# Minimum overpotential from the OOH–OH scaling relation

**Conventions.** A site $*$ reduces O$_2$ to water in four steps, each taking up one proton and one electron:

- R1: $* + \mathrm{O_2} + \mathrm{H^+} + e^- \to {*}\mathrm{OOH}$
- R2: ${*}\mathrm{OOH} + \mathrm{H^+} + e^- \to {*}\mathrm{O} + \mathrm{H_2O}$
- R3: ${*}\mathrm{O} + \mathrm{H^+} + e^- \to {*}\mathrm{OH}$
- R4: ${*}\mathrm{OH} + \mathrm{H^+} + e^- \to * + \mathrm{H_2O}$

This is the oxygen reduction reaction (ORR). The same steps run backwards are the oxygen evolution reaction (OER). No other path is considered.

The potential $U$ is on the reversible hydrogen scale: at $U=0$ the pair $\mathrm{H^+}+e^-$ is in equilibrium with $\tfrac12\mathrm{H_2}$ at standard pressure. The charge $e$ is positive. Adsorption free energies are referred to water and H$_2$:

$$G_{\rm OH}:\; *+\mathrm{H_2O}\to{*}\mathrm{OH}+\tfrac12\mathrm{H_2}$$
$$G_{\rm O}:\; *+\mathrm{H_2O}\to{*}\mathrm{O}+\mathrm{H_2}$$
$$G_{\rm OOH}:\; *+2\mathrm{H_2O}\to{*}\mathrm{OOH}+\tfrac32\mathrm{H_2}$$

They are taken as independent of $U$. The equilibrium potential $U_0$ is defined by the free energy $4eU_0$ of $2\mathrm{H_2O}\to\mathrm{O_2}+2\mathrm{H_2}$.

## Problem 1. Step free energies

Find the free energy change of R1 to R4 at potential $U$, and the sum of the four changes.

**Solution.** Raising the potential by $U$ lowers the energy of an electron by $eU$. Hence

$$\mu(\mathrm{H^+}+e^-)=\tfrac12 G(\mathrm{H_2})-eU .$$

Each step consumes one such pair, so its free energy change is its value at $U=0$ plus $eU$. For R1 at $U=0$, subtract the reaction $2\mathrm{H_2O}\to\mathrm{O_2}+2\mathrm{H_2}$ from the one that defines $G_{\rm OOH}$. What remains is $*+\mathrm{O_2}+\tfrac12\mathrm{H_2}\to{*}\mathrm{OOH}$, with free energy $G_{\rm OOH}-4eU_0$. The other steps follow in the same way from differences of the definitions. Write

$$\Delta G_i(U)=eU-a_i ,$$

with

$$a_1=4eU_0-G_{\rm OOH},\quad a_2=G_{\rm OOH}-G_{\rm O},\quad a_3=G_{\rm O}-G_{\rm OH},\quad a_4=G_{\rm OH}.$$

The $a_i$ are the free energies released at $U=0$. Their sum telescopes:

$$a_1+a_2+a_3+a_4=4eU_0 .$$

So $\sum_i\Delta G_i=4e(U-U_0)$, whatever the site. The site decides how the total is divided.

## Problem 2. Limiting potential and overpotential

Let $U_L$ be the highest potential at which no ORR step is uphill, and $\eta_{\rm ORR}=U_0-U_L$. Let $U_{\rm OER}$ be the lowest potential at which no OER step is uphill, and $\eta_{\rm OER}=U_{\rm OER}-U_0$. Express both through the $a_i$ and show that neither overpotential is negative.

**Solution.** All ORR steps satisfy $eU-a_i\le0$ if and only if $eU\le\min_i a_i$. The OER steps have the opposite sign, $a_i-eU\le0$, which requires $eU\ge\max_i a_i$. Therefore

$$eU_L=\min_i a_i,\qquad eU_{\rm OER}=\max_i a_i .$$

The mean of the $a_i$ is $eU_0$ by Problem 1. A minimum cannot exceed the mean, and a maximum cannot lie below it, so $\eta_{\rm ORR}\ge0$ and $\eta_{\rm OER}\ge0$. Either one vanishes if and only if all four $a_i$ equal $eU_0$.

There is a second reading of $\eta_{\rm ORR}$. At $U=U_0$ the largest ORR step is $eU_0-\min_i a_i=e\eta_{\rm ORR}$. The overpotential is thus the worst uphill step at equilibrium, divided by $e$.

These are thermodynamic quantities, built from the free energies of intermediates and not from activation barriers.

## Problem 3. The bound from scaling

Suppose that a family of sites obeys

$$G_{\rm OOH}=G_{\rm OH}+s$$

with one constant $s$. Find the smallest overpotential that any member of the family can have. Evaluate it for an assumed $s$ of 3.2 eV and an assumed $U_0$ of 1.23 V.

**Solution.** Scaling fixes two partial sums:

$$a_2+a_3=G_{\rm OOH}-G_{\rm OH}=s,\qquad a_1+a_4=4eU_0-s .$$

The smallest of the four $a_i$ cannot exceed the mean of either pair:

$$eU_L\le \frac s2,\qquad eU_L\le 2eU_0-\frac s2 .$$

Subtract from $eU_0$. The two lower bounds on $e\eta_{\rm ORR}$ are $eU_0-s/2$ and $s/2-eU_0$. They differ in sign, and the larger one is the modulus:

$$\boxed{\;\eta_{\rm ORR}\ge\eta_{\min}=\left|\frac{s}{2e}-U_0\right|\;}$$

For the OER, the largest $a_i$ cannot lie below the mean of either pair. This gives $e\eta_{\rm OER}\ge s/2-eU_0$ and $e\eta_{\rm OER}\ge eU_0-s/2$, hence the same bound.

The bound is reached when each pair is split evenly: $a_2=a_3=s/2$ and $a_1=a_4=2eU_0-s/2$.

Numbers: the four steps share $4eU_0$ = 4.92 eV. The middle pair takes 3.2 eV of it and leaves 1.72 eV for the outer pair. Half of each is 1.60 eV and 0.86 eV. The bound is

$\eta_{\min}$ = 0.37 V.

It would vanish at $s=2eU_0$ = 2.46 eV. The assumed $s$ is too large by 0.74 eV, and half of this excess appears as $e\eta_{\min}$.

## Problem 4. The ORR volcano

Take $s>2eU_0$. Find $U_L$ as a function of $G_{\rm OH}$, the position of its maximum, and the condition on $G_{\rm O}$ under which the result holds.

**Solution.** Use $x=G_{\rm OH}$ and $y=G_{\rm O}-G_{\rm OH}$. Then

$$a_1=4eU_0-s-x,\quad a_2=s-y,\quad a_3=y,\quad a_4=x .$$

The outer steps depend on $x$ and the middle steps on $y$. With $\min(p,q)=\tfrac12(p+q)-\tfrac12|p-q|$, the smaller outer step is

$$m=\min(x,\,4eU_0-s-x)=x^*-|x-x^*|,\qquad x^*=2eU_0-\frac s2 .$$

If neither middle step is smaller than $m$, that is, if

$$m\le y\le s-m ,$$

then $eU_L=m$. Such a range of $y$ exists, because $m\le x^*<eU_0<s/2$. Since $eU_0-x^*=s/2-eU_0=e\eta_{\min}$,

$$e\eta_{\rm ORR}=e\eta_{\min}+|x-x^*| .$$

The volcano has slopes of unit size:

- For $x<x^*$ the site binds OH too strongly, and R4, the removal of OH, is limiting.
- For $x>x^*$ the site binds OOH too weakly, and R1, its formation, is limiting.

At the assumed values the apex is at $G_{\rm OH}$ = 0.86 eV with $U_L$ = 0.86 V.

At the apex the condition on oxygen reads $x^*\le y\le s-x^*$, from 0.86 eV to 2.34 eV. The width of this window is

$$s-2x^*=2s-4eU_0=4e\eta_{\min},$$

or 1.48 eV. Within it, a change of $G_{\rm O}$ leaves the ORR limit where it is. Outside it, a middle step becomes limiting and $U_L$ falls below the apex value.

## Problem 5. The OER apex and the two-way site

With $s>2eU_0$ again, find the optimum for the OER. Can one site be optimal in both directions?

**Solution.** Now the largest $a_i$ matters. The larger middle step is

$$\max(y,\,s-y)=\frac s2+\left|y-\frac s2\right| .$$

If neither outer step exceeds it,

$$e\eta_{\rm OER}=e\eta_{\min}+\left|y-\frac s2\right| .$$

The apex lies at $G_{\rm O}-G_{\rm OH}=s/2$ = 1.60 eV. There the outer steps must obey $x\le s/2$ and $4eU_0-s-x\le s/2$:

$$4eU_0-\frac{3s}{2}\le G_{\rm OH}\le\frac s2 ,$$

from 0.12 eV to 1.60 eV. This window also has the width $2s-4eU_0=4e\eta_{\min}$.

The roles are exchanged. The ORR fixes $G_{\rm OH}$ and leaves a window for $G_{\rm O}-G_{\rm OH}$; the OER does the reverse. The point $x=x^*$, $y=s/2$ is the centre of both windows, so one site can be optimal in both directions. Its limiting potentials still differ by

$$U_{\rm OER}-U_L=2\eta_{\min},$$

which is 0.74 V. By the two bounds of Problem 3, no member of the family has a smaller difference.

## Problem 6. Departing from the scaling line

An added interaction stabilises ${*}$OOH by $\delta$ and leaves ${*}$OH and ${*}$O unchanged, with $0<\delta\le s-2eU_0$. By how much does $U_L$ rise at fixed $G_{\rm OH}$? By how much does the floor $\eta_{\min}$ fall? Assume that the middle steps are not limiting before or after.

**Solution.** The constant $s$ becomes $s-\delta$, and the apex moves from $x^*$ to $x^*+\delta/2$. R4 still releases $x$. R1 released $2x^*-x$ and now releases $2x^*-x+\delta$. Compare the minima:

| Range of $x=G_{\rm OH}$ | $eU_L$ before | $eU_L$ after | Gain |
|---|---|---|---|
| $x\le x^*$ | $x$ | $x$ | $0$ |
| $x^*<x<x^*+\delta/2$ | $2x^*-x$ | $x$ | $2(x-x^*)$ |
| $x\ge x^*+\delta/2$ | $2x^*-x$ | $2x^*-x+\delta$ | $\delta$ |

In one line,

$$e\,\Delta U_L=\min\bigl[\max(0,\,2(x-x^*)),\,\delta\bigr].$$

On the strong-binding side there is no gain, since the stabilised species does not take part in the limiting step R4. If $G_{\rm OH}$ is retuned to the new apex, the floor falls by $\delta/(2e)$. To bring it to a target $\eta_t$ takes

$$\delta=2e(\eta_{\min}-\eta_t).$$

For a target of 0.2 V this is 0.34 eV.

## Problem 7. FeN$_4$ sites in graphene

An iron atom held by four nitrogen atoms in a graphene sheet reduces O$_2$ on one face. A ligand may sit on the iron at the other face. Treat this as a model site with the $s$ and $U_0$ above and these assumed values without a ligand: $G_{\rm OH}$ = 0.6 eV and $G_{\rm O}$ = 1.7 eV. Assume further that the ligand weakens the binding of OH and OOH by $\lambda$ each and that of O by $2\lambda$.

(a) Find $U_L$ and the limiting step for $\lambda=0$ and for assumed shifts of 0.2 eV and 0.4 eV.
(b) Find the best $\lambda$.
(c) Which of the three sites in (a) have no uphill step at $U$ = 0.7 V?
(d) What does an assumed stabilisation of ${*}$OOH by $\delta$ = 0.2 eV add?

**Solution.** (a) The ligand preserves $s$, because OH and OOH shift together. The steps become

$$a_1(\lambda)=a_1(0)-\lambda,\quad a_2(\lambda)=a_2(0)-\lambda,\quad a_3(\lambda)=a_3(0)+\lambda,\quad a_4(\lambda)=a_4(0)+\lambda .$$

All energies below are in eV and all potentials in V. The last row uses the result of (b).

| $\lambda$ | $a_1$ | $a_2$ | $a_3$ | $a_4$ | $U_L$ | $\eta_{\rm ORR}$ | Limiting |
|---|---|---|---|---|---|---|---|
| 0 | 1.12 | 2.10 | 1.10 | 0.60 | 0.60 | 0.63 | R4 |
| 0.2 | 0.92 | 1.90 | 1.30 | 0.80 | 0.80 | 0.43 | R4 |
| 0.4 | 0.72 | 1.70 | 1.50 | 1.00 | 0.72 | 0.51 | R1 |
| 0.26 | 0.86 | 1.84 | 1.36 | 0.86 | 0.86 | 0.37 | R1 and R4 |

The site without a ligand binds OH too strongly. The smaller shift moves it up the strong-binding flank, and the larger one carries it over the apex.

(b) The differences $a_2-a_1$ and $a_3-a_4$ do not depend on $\lambda$, and both are positive here. The middle steps therefore do not limit at any $\lambda$, and Problem 4 applies. The best shift puts $G_{\rm OH}$ at $x^*$:

$$\lambda_{\rm best}=x^*-G_{\rm OH}(0),$$

which is 0.26 eV. There $\eta_{\rm ORR}$ equals the floor of 0.37 V. A further change of $\lambda$ in either direction raises it.

(c) A site has no uphill step if $U\le U_L$. Both sites with a ligand meet this at 0.7 V. The site without one does not: its step R4 is uphill by $eU-a_4$ = 0.10 eV.

(d) Problem 6 gives the gain from the position of each site relative to $x^*$. For $\lambda=0$ and for $\lambda$ = 0.2 eV, $G_{\rm OH}$ lies below $x^*$ and the gain is zero. For $\lambda$ = 0.4 eV, $G_{\rm OH}$ lies above $x^*+\delta/2$, and $U_L$ rises by the full $\delta/e$ to 0.92 V. With $\lambda$ retuned to 0.36 eV, the overpotential becomes 0.27 V.

With and without the stabilisation of ${*}$OOH by $\delta$ = 0.2 eV, $U_L$ of the model site is plotted against $\lambda$, for $s$ = 3.2 eV before stabilisation and ligand-free values $G_{\rm OH}$ = 0.6 eV and $G_{\rm O}$ = 1.7 eV. The two curves coincide up to the original apex at $\lambda$ = 0.26 eV; beyond it the stabilised site continues to a higher apex at larger $\lambda$. The distance from each curve up to the line at $U_0$ = 1.23 V is $\eta_{\rm ORR}$, which stays above zero even at the new apex.

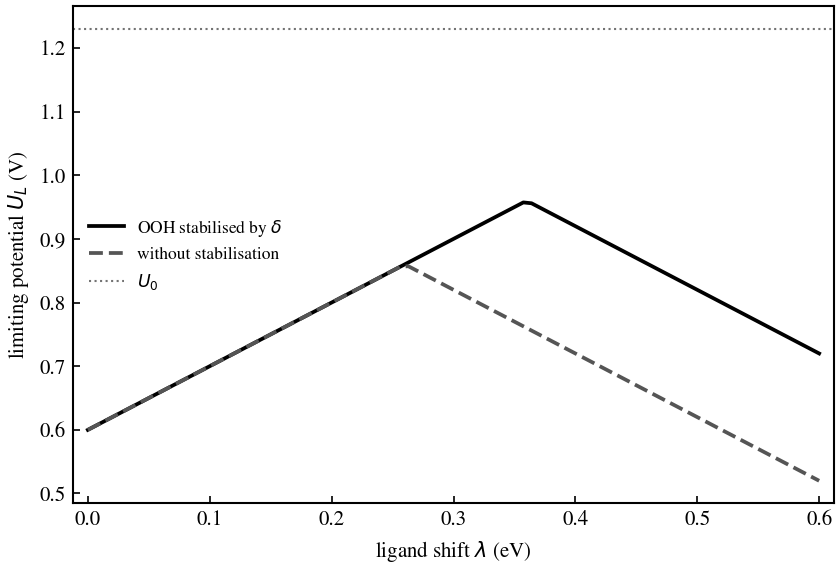

For this model FeN$_4$ site, weakening the binding of OH until R4 and R1 release equal free energy leads to the floor set by $s$. Stabilising OOH relative to OH lowers the floor, and $G_{\rm OH}$ must then be retuned from $x^*$ to $x^*+\delta/2$ to reach it.